Morse/long-range potential: a wrong choice of the exponent p, and its repair

1. Potential and model

The Morse/long-range potential, measured from its minimum, is

V(r) = Dₑ(1 − f)²,  f = [u(r)/uₑ] exp(−βy),   (1)

y = (rᵖ − rₑᵖ)/(rᵖ + rₑᵖ),  u(r) = Σ Cₙ/rⁿ,  uₑ = u(rₑ).

Dₑ is the well depth, rₑ the equilibrium distance and p a positive integer. The Cₙ are positive. Their powers run from n_first to n_last, with 2n_first > n_last. Take

β(r) = β∞ y + β₀(1 − y),   (2)

so that β(rₑ) = β₀ and β(∞) = β∞. Numerical energies are quoted as wavenumbers, E/hc.

Aim: choose β₀, β∞ and p so that V″(rₑ) equals a given force constant k, and Dₑ − V agrees with u through the power n_last.

As a model for the X state of MgH, assume these round parameters:

Dₑ = 11000 cm⁻¹,  rₑ = 1.7 Å,  k = 130 N/m,
C₆ = 2.8 × 10⁵ cm⁻¹ Å⁶,
C₈ = 3.5 × 10⁶ cm⁻¹ Å⁸,
C₁₀ = 5.0 × 10⁷ cm⁻¹ Å¹⁰.

All numerical results belong to this model, not to the real molecule.

2. The attempt (WRONG)

Step 1. At rₑ, y = 0, y′ = p/(2rₑ) and f = 1. Hence V′(rₑ) = 0 and V″(rₑ) = 2Dₑ f′(rₑ)², that is,

k = 2Dₑ [u′(rₑ)/uₑ − pβ₀/(2rₑ)]².   (3)

The bracket is f′(rₑ). Take it negative, so that f falls through 1 as r increases:

β₀ = (2rₑ/p) [√(k/(2Dₑ)) + u′(rₑ)/uₑ].   (4)

Step 2. At large r, y → 1. So replace exp(−βy) by exp(−β∞) and choose β∞ = ln(2Dₑ/uₑ) = −2.645. This gives

V = Dₑ − u + u²/(4Dₑ)  "for any p".

Step 3. The u² term starts at r⁻¹², beyond C₁₀, and p has dropped out. Take p = 2, for which (4) gives β₀ = −6.594.

Wrong answer: "The curve with p = 2 has the required tail, with r⁻⁸ coefficient 3.5 × 10⁶ cm⁻¹ Å⁸."

3. The symptom

Read the r⁻⁸ coefficient back from the finished curve (1) by forming

Q(r) = r⁸ (Dₑ − V − C₆/r⁶).

If the answer were right, Q would tend to C₈. The table gives Q in cm⁻¹ Å⁸, with the mended curve of section 5 alongside.

r/Å | p = 2 | p = 5
10 | 6.01 × 10⁶ | 3.98 × 10⁶
20 | 5.71 × 10⁶ | 3.62 × 10⁶
40 | 5.64 × 10⁶ | 3.53 × 10⁶
80 | 5.62 × 10⁶ | 3.51 × 10⁶

For p = 2, Q levels off above C₈. The curve does not return the coefficient that was put in.

The distance r runs along a logarithmic axis in the plot of Q for p = 2 and p = 5, with the same Dₑ, rₑ, k and Cₙ in both curves. As r grows, the mended curve falls to the required C₈ = 3.5 × 10⁶ cm⁻¹ Å⁸. The p = 2 curve settles instead at C₈(eff) = 5.61 × 10⁶ cm⁻¹ Å⁸ (derived in section 6), which is 60 % too high, so going to larger r does not remove the error.

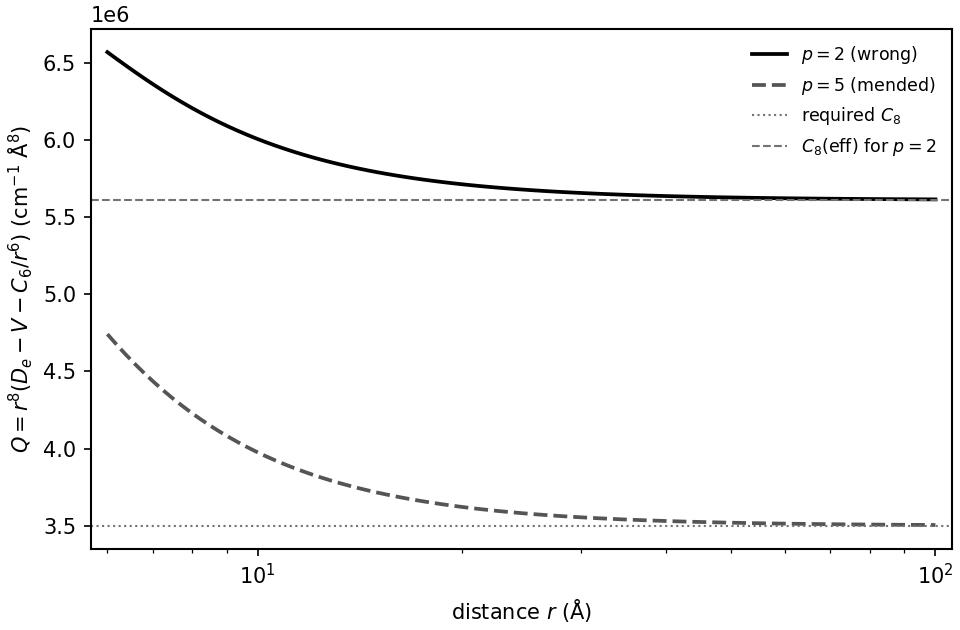

4. The faulty line

Step 2 replaces the exponential by its limit without asking how fast the limit is reached. Since 1 − y falls as 2(rₑ/r)ᵖ, the exponential carries a relative correction of order r⁻ᵖ. Multiplied by C₆/r⁶, this gives a term in 1/r⁶⁺ᵖ. For p = 2 the dropped term has the same order as C₈/r⁸, which was kept. Step 1 makes no large-r approximation and stands.

5. Mended derivation

From (1), Dₑ − V = Dₑ(2f − f²). As r → ∞, the ratio (Dₑ − V)/u tends to (2Dₑ/uₑ) exp(−β∞). This must be 1, so

β∞ = ln(2Dₑ/uₑ).   (5)

Define g = exp(β∞ − βy). Then f = ug/(2Dₑ), and at every r

V = Dₑ − ug + u²g²/(4Dₑ).   (6)

Put x = (rₑ/r)ᵖ, so that y = (1 − x)/(1 + x). For small x,

y = 1 − 2x + 2x² − …,  y² = 1 − 4x + 8x² − …

By (2), βy = β₀y + (β∞ − β₀)y². Therefore

g = 1 + Ax + Bx² + …,   (7)

A = 4β∞ − 2β₀,  B = A²/2 − 8β∞ + 6β₀.

Insert (7) in (6). The first stray term in Dₑ − V is A rₑᵖ times the leading Cₙ, at the inverse power n_first + p. For A ≠ 0 the tail is preserved if and only if this power lies beyond n_last:

p > n_last − n_first.   (8)

The u² term starts at the inverse power 2n_first, which lies beyond n_last by premise. It is the leading correction to Dₑ − u if, in addition, p > n_first.

In the model, (8) demands p > 4. Take p = 5 and recompute β₀ from (4): β₀ = −2.638. Now C₆, C₈ and C₁₀ are all preserved. The first stray term goes as r⁻¹¹, ahead of the r⁻¹² term from u²/(4Dₑ).

6. Size of the error

Collect powers in (6). For p = 2 the coefficients actually present in Dₑ − V are

C₈(eff) = C₈ + A rₑ² C₆ = 5.61 × 10⁶ cm⁻¹ Å⁸,

C₁₀(eff) = C₁₀ + A rₑ² C₈ + B rₑ⁴ C₆ = 4.13 × 10⁷ cm⁻¹ Å¹⁰.

The first is the limit of Q for p = 2. The borderline choice p = 4 preserves C₈ but gives C₁₀(eff) = C₁₀ + A rₑ⁴ C₆, so the inequality in (8) must be strict.

p | β₀ | A | error in C₈ | error in C₁₀
2 | −6.594 | 2.61 | 60 % | −17 %
4 | −3.297 | −3.99 | 0 | −19 %
5 | −2.638 | −5.30 | 0 | 0

At r = 10 Å, u = 0.320 cm⁻¹. The binding energy Dₑ − V differs from u by 6.3 % for p = 2 and by −0.076 % for p = 5.

All three curves share Dₑ, rₑ, k and C₆, so a check of these four quantities cannot reveal the slip.